\section*{Coulson's directionality theorem for sp hybrids}

\subsection*{Statement}

Take one s orbital and three p orbitals on a single centre,
\begin{equation}\label{eq:basis}
s=\frac{R_s(r)}{\sqrt{4\pi}},\qquad
p_\alpha=\sqrt{\frac{3}{4\pi}}\,R_p(r)\,\hat r_\alpha,\qquad \alpha=x,y,z,
\end{equation}
where $\hat{\mathbf r}=\mathbf r/r$ and each radial function is real and normalised by $\int_0^\infty R^2r^2\,dr=1$. The scalar product is $\langle\phi|\chi\rangle=\int\phi^*\chi\,d^3r$. For a real unit vector $\mathbf n$, let $p(\mathbf n)=\sum_\alpha n_\alpha p_\alpha$. A real sp hybrid is a function
\begin{equation}\label{eq:hybrid}
h_i=\frac{s+\lambda_i\,p(\mathbf n_i)}{\sqrt{1+\lambda_i^2}},\qquad 0<\lambda_i<\infty .
\end{equation}
The overall sign is chosen to make the s coefficient positive, and the sign of the p part is absorbed in $\mathbf n_i$, the direction of the hybrid. Its s fraction is $f_i=1/(1+\lambda_i^2)$, so that $0<f_i<1$. The angle $\theta_{ij}$ between two hybrids is defined by $\cos\theta_{ij}=\mathbf n_i\cdot\mathbf n_j$ with $0\le\theta_{ij}\le\pi$.

\textbf{Theorem.} Let $h_1,\dots,h_m$, with $2\le m\le4$, be mutually orthogonal real sp hybrids.

(a) Every pair $i\ne j$ obeys
\begin{equation}\label{eq:pair}
1+\lambda_i\lambda_j\cos\theta_{ij}=0,
\qquad\text{that is,}\qquad
\cos\theta_{ij}=-\sqrt{\frac{f_if_j}{(1-f_i)(1-f_j)}} .
\end{equation}

(b) The s fractions obey the sum rule
\begin{equation}\label{eq:sum}
\Phi\equiv\sum_{i=1}^m\frac{1}{1+\lambda_i^2}\le1 ,
\end{equation}
with equality if and only if the directions are linearly dependent. In particular, $\Phi=1$ for a complete set of four hybrids.

(c) Every angle exceeds a right angle, $\theta_{ij}>\pi/2$. Two equivalent hybrids, meaning two with the same s fraction $f$, subtend an angle $\theta$ given by
\begin{equation}\label{eq:equiv}
\cos\theta=-\frac{f}{1-f}=-\frac1{\lambda^2},\qquad
f=\frac{-\cos\theta}{1-\cos\theta},\qquad 0<f\le\frac12 .
\end{equation}

If $m$ equivalent hybrids share the whole s orbital, then $f=1/m$ and $\cos\theta=-1/(m-1)$. The angles are $180^\circ$ for sp ($m=2$), $120^\circ$ for sp$^2$ ($m=3$) and $109.5^\circ$ for sp$^3$ ($m=4$).

\subsection*{Application to NH$_3$}

Take NH$_3$ with three equal H--N--H angles of $\theta=107^\circ$ as the given geometry. The model assumes three equivalent, orthogonal, real hybrids on nitrogen that point along the N--H axes. Equation~\eqref{eq:equiv} gives their s fraction $f_B$ and mixing parameter $\lambda_B$.

One normalised real combination of the four orbitals, unique up to sign, is orthogonal to all three bond hybrids; it is the lone-pair hybrid $h_L$ of the model. It is not pure s, because the bond hybrids contain s. It is not pure p, because for $\theta<2\pi/3$ the three bond directions are not coplanar and no direction is perpendicular to all of them. Hence $h_L$ has the form \eqref{eq:hybrid}, and the sum rule with $m=4$ gives
\begin{equation}\label{eq:lone}
f_L=1-3f_B=\frac{1+2\cos\theta}{1-\cos\theta}.
\end{equation}
Since $f_B/(1-f_B)=-\cos\theta$ and $f_L/(1-f_L)=-(1+2\cos\theta)/(3\cos\theta)$, Eq.~\eqref{eq:pair} gives the same angle $\beta$ between $h_L$ and each bond hybrid:
\begin{equation}\label{eq:beta}
\cos\beta=-\sqrt{\frac{1+2\cos\theta}{3}} .
\end{equation}
The lone-pair hybrid therefore lies on the threefold axis and points away from the hydrogen atoms. The model's values are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & bond hybrid & lone-pair hybrid\\
\hline
s fraction $f$ & 0.226 & 0.321\\
p-to-s ratio $\lambda^2$ & 3.42 & 2.11\\
s coefficient $\sqrt f$ & 0.476 & 0.567\\
p coefficient $\sqrt{1-f}$ & 0.880 & 0.824\\
angle to a (different) bond hybrid & $107^\circ$ & $111.8^\circ$\\
\hline
\end{tabular}
\end{center}

The given angle is smaller than the sp$^3$ angle, so $f_B<1/4<f_L$: in this model the lone pair has more s character than a bond hybrid.

The plot below shows $f_B$ from Eq.~\eqref{eq:equiv} and $f_L$ from Eq.~\eqref{eq:lone} for three equivalent bond hybrids as $\theta$ runs from $\pi/2$ to $2\pi/3$. As the angle opens, $f_B$ rises from 0 to $1/3$, while $f_L=1-3f_B$ falls three times as fast, from the pure s limit to the pure p limit. The curves cross at $f=1/4$ at the sp$^3$ angle of $109.5^\circ$, and the given NH$_3$ angle of $107^\circ$ lies just below this crossing.

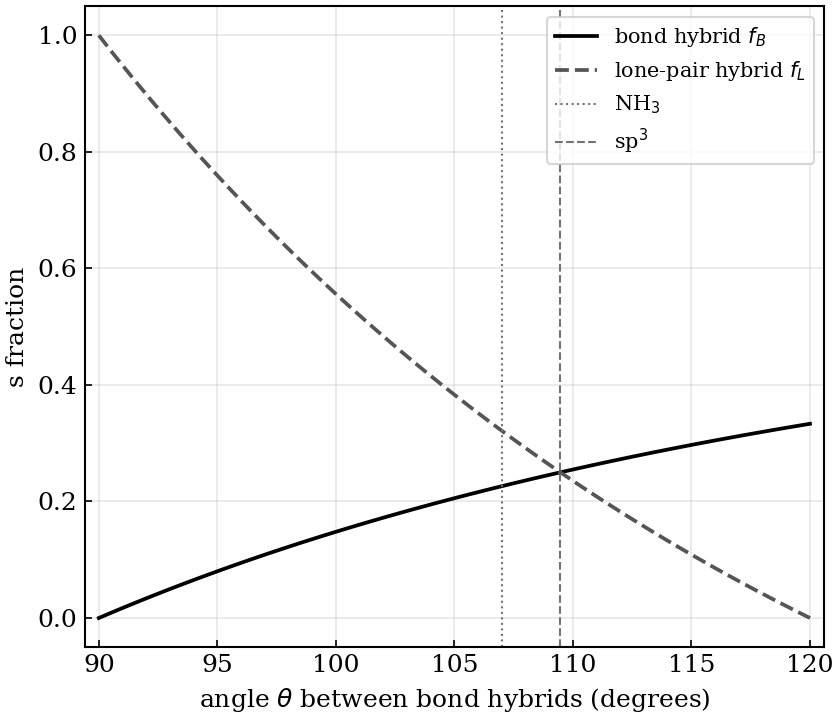

\subsection*{First derivation: overlap integrals and linear dependence}

This route obtains the pair relation by integration and then deduces the sum rule from it.

\paragraph{Angular integrals.} The integral of $\hat r_\alpha$ over the unit sphere vanishes because the integrand is odd. For $\alpha\ne\gamma$ the product $\hat r_\alpha\hat r_\gamma$ is odd under reflection of one coordinate, so its integral vanishes too. The three integrals of $\hat r_\alpha^2$ are equal by symmetry and add up to $4\pi$. Thus
\begin{equation}\label{eq:angular}
\int\hat r_\alpha\,d\Omega=0,\qquad
\int\hat r_\alpha\hat r_\gamma\,d\Omega=\frac{4\pi}{3}\,\delta_{\alpha\gamma}.
\end{equation}
With the radial normalisation, the orbitals \eqref{eq:basis} then have the overlaps
\begin{equation}\label{eq:orbitals}
\langle s|s\rangle=1,\qquad
\langle s|p(\mathbf n)\rangle=0,\qquad
\langle p(\mathbf n_i)|p(\mathbf n_j)\rangle=\mathbf n_i\cdot\mathbf n_j .
\end{equation}

\paragraph{Pair relation.} Multiplying out two hybrids and using Eq.~\eqref{eq:orbitals} gives
\begin{equation}\label{eq:overlap}
\langle h_i|h_j\rangle=
\frac{1+\lambda_i\lambda_j\cos\theta_{ij}}{\sqrt{(1+\lambda_i^2)(1+\lambda_j^2)}} .
\end{equation}
For $i=j$ this equals 1, so each hybrid is normalised. For $i\ne j$ orthogonality requires the numerator to vanish. Inserting $\lambda_i=\sqrt{(1-f_i)/f_i}$ gives the second form of Eq.~\eqref{eq:pair} and proves (a).

\paragraph{Sum rule.} Introduce the three-dimensional vectors $\mathbf v_i=\lambda_i\mathbf n_i$. Their squared lengths are $1/f_i-1$, and by (a) the product of two different ones is $-1$. Both facts are contained in
\begin{equation}\label{eq:gramv}
\mathbf v_i\cdot\mathbf v_j=\frac{\delta_{ij}}{f_i}-1 .
\end{equation}
Multiplying by $f_if_j$ and summing over both indices yields
\begin{equation}\label{eq:square}
\Bigl|\sum_{i=1}^m f_i\mathbf v_i\Bigr|^2=\Phi\,(1-\Phi).
\end{equation}
The left side is non-negative and $\Phi>0$, so $\Phi\le1$. If $\Phi=1$, then $\sum_if_i\mathbf v_i=0$ and the directions are linearly dependent.

Conversely, suppose $\sum_ic_i\mathbf v_i=0$ with the $c_i$ not all zero, and put $C=\sum_ic_i$. The scalar product with $\mathbf v_j$ gives, by Eq.~\eqref{eq:gramv},
\begin{equation}\label{eq:coeff}
c_j=C f_j .
\end{equation}
Here $C\ne0$, since otherwise every $c_j$ would vanish. Summing over $j$ gives $C=C\Phi$, hence $\Phi=1$. Four vectors in three dimensions are linearly dependent, so this case includes $m=4$. This proves (b).

\paragraph{Angles.} The product $\lambda_i\lambda_j$ is positive and finite, so $\cos\theta_{ij}=-1/(\lambda_i\lambda_j)$ is negative. Equal parameters give $\cos\theta=-1/\lambda^2=-f/(1-f)$, which is solved for $f$ in Eq.~\eqref{eq:equiv}. The bound $\cos\theta\ge-1$ requires $f\le1/2$. This proves (c).

\subsection*{Second derivation: construction by a reflection in orbital space}

This route obtains the sum rule first, constructs every admissible set of hybrids, and reads the angles from the construction.

\paragraph{Completion.} Regard $s,p_x,p_y,p_z$ as an orthonormal basis of a real four-dimensional space. Extend the given hybrids by Gram--Schmidt orthogonalisation to an orthonormal basis $h_1,\dots,h_4$, and choose signs so that
\begin{equation}\label{eq:rows}
h_i=a_i\,s+\sum_\alpha b_{i\alpha}\,p_\alpha,\qquad a_i\ge0 .
\end{equation}
For $i\le m$ one has $a_i=\sqrt{f_i}$ and $\mathbf b_i=\sqrt{1-f_i}\,\mathbf n_i$; an added function may have $a_i=0$. The matrix $U$ with rows $(a_i,\mathbf b_i)$ connects two orthonormal bases and is therefore orthogonal.

\paragraph{Sum rule.} The expansion of $s$ in the new basis is $s=\sum_i\langle h_i|s\rangle h_i=\sum_ia_ih_i$. Its unit norm gives
\begin{equation}\label{eq:parseval}
\sum_{i=1}^4a_i^2=1 .
\end{equation}
Thus $\Phi=1$ for $m=4$, and dropping the added functions leaves $\Phi\le1$ for smaller $m$.

\paragraph{Construction.} Let $a=(a_1,a_2,a_3,a_4)^T$ and $e=(1,0,0,0)^T$, so that $Ue=a$. The vector $w=a+e$ satisfies $w^Te=w^Ta=1+a_1$ and $w^Tw=2(1+a_1)>0$. Define the negative of the Householder reflection along $w$,
\begin{equation}\label{eq:Q}
Q=\frac{ww^T}{1+a_1}-\mathbb 1 .
\end{equation}
This matrix is symmetric, and the three products just listed give $Qe=a$, $Qa=e$ and $Q^2=\mathbb 1$. Hence $QU$ is orthogonal and has $e$ as its first column. Its other columns are orthogonal to $e$, so it is block diagonal, and
\begin{equation}\label{eq:factor}
U=Q\begin{pmatrix}1&0\\0&T\end{pmatrix}
\end{equation}
with an orthogonal $3\times3$ matrix $T$. The matrix $T$ acts on all four vectors $\mathbf b_i$ alike and changes no length or angle, so we may set $T=\mathbb 1$.

\paragraph{Directions.} Let $\mathbf e_2,\mathbf e_3,\mathbf e_4$ be the unit vectors along $x,y,z$, and put $\mathbf u=a_2\mathbf e_2+a_3\mathbf e_3+a_4\mathbf e_4$. By Eq.~\eqref{eq:parseval}, $\mathbf u\cdot\mathbf u=1-a_1^2$. The last three columns of $Q$ give
\begin{equation}\label{eq:b}
\mathbf b_1=\mathbf u,\qquad
\mathbf b_k=\frac{a_k}{1+a_1}\,\mathbf u-\mathbf e_k,\qquad k=2,3,4 .
\end{equation}
For $k,l\ge2$ their scalar products are
\begin{equation}\label{eq:b1k}
\mathbf b_1\cdot\mathbf b_k=a_k(1-a_1)-a_k=-a_1a_k ,
\end{equation}
\begin{equation}\label{eq:bkl}
\mathbf b_k\cdot\mathbf b_l
=a_ka_l\,\frac{1-a_1}{1+a_1}-\frac{2a_ka_l}{1+a_1}+\delta_{kl}
=\delta_{kl}-a_ka_l .
\end{equation}
Together with $\mathbf b_1\cdot\mathbf b_1=1-a_1^2$, these give for any two of the original hybrids
\begin{equation}\label{eq:cosb}
\cos\theta_{ij}=\frac{\mathbf b_i\cdot\mathbf b_j}{|\mathbf b_i|\,|\mathbf b_j|}
=-\frac{a_ia_j}{\sqrt{(1-a_i^2)(1-a_j^2)}} .
\end{equation}
With $a_i^2=f_i$ this is (a). The right side is negative, and for $a_i^2=a_j^2=f$ it equals $-f/(1-f)$, with $2f\le1$ by Eq.~\eqref{eq:parseval}. This is (c).

The Gram matrix of $\mathbf b_1,\dots,\mathbf b_m$ has the entries $\delta_{ij}-a_ia_j$. Its eigenvalue along $(a_1,\dots,a_m)$ is $1-\Phi$, and its other eigenvalues are 1. It is singular, and the directions are dependent, if and only if $\Phi=1$. This completes (b).

The construction also proves a converse. Any four positive fractions with sum 1 define an orthogonal matrix $Q$ and hence a set of orthonormal hybrids. By Eq.~\eqref{eq:factor}, that set is unique up to a common orthogonal transformation of the directions.

\subsection*{What each route assumes}

\paragraph{First route.} It uses the explicit angular functions \eqref{eq:basis}, with one radial function $R_s$ and one radial function $R_p$ shared by all hybrids. These two may differ, because the s--p overlap vanishes by angular integration. The pair relation involves two hybrids and requires no completion of the set. The equality $\Phi=1$ for four hybrids rests on the three dimensions of ordinary space.

\paragraph{Second route.} It evaluates no integral. It takes as premises that the four orbitals are orthonormal and that the three p coefficients form a vector which defines the direction of the hybrid. The equality $\Phi=1$ rests on the completeness of four orthonormal functions in the four-dimensional orbital space.

\paragraph{Orthogonality.} Both routes assume that the hybrids are orthogonal. If two equivalent hybrids have an overlap $S$, Eq.~\eqref{eq:overlap} gives
\begin{equation}\label{eq:nonorth}
\cos\theta=\frac{S-f}{1-f},
\end{equation}
and the angle is less than $\pi/2$ when $S>f$.

\paragraph{Real coefficients.} Both routes assume real coefficients. To see that (c) needs this premise, take directions $\mathbf n_\pm$ in the $xy$ plane at an angle $\theta$, a real number $\tau$, and
\begin{equation}\label{eq:complex}
h_\pm=\frac{s+\lambda\,p(\mathbf n_\pm)\pm i\tau p_z}{\sqrt{1+\lambda^2+\tau^2}},\qquad
\langle h_+|h_-\rangle=\frac{1+\lambda^2\cos\theta-\tau^2}{1+\lambda^2+\tau^2}.
\end{equation}
The part of $|h_\pm|^2$ that is odd under inversion is proportional to $s\,p(\mathbf n_\pm)$, as for a real hybrid with that direction. For any acute $\theta$, the choice $\tau^2=1+\lambda^2\cos\theta$ makes the two functions orthogonal.

\paragraph{Hybrid angles and bond angles.} Neither route uses a Hamiltonian or the positions of neighbouring atoms. By Eq.~\eqref{eq:lone} and the converse, three equivalent hybrids and a fourth exist for every $\theta$ between $\pi/2$ and $2\pi/3$, so orthogonality does not select the angle. The s fractions found for NH$_3$ follow from the given angle and the additional premise that the hybrids point along the bonds.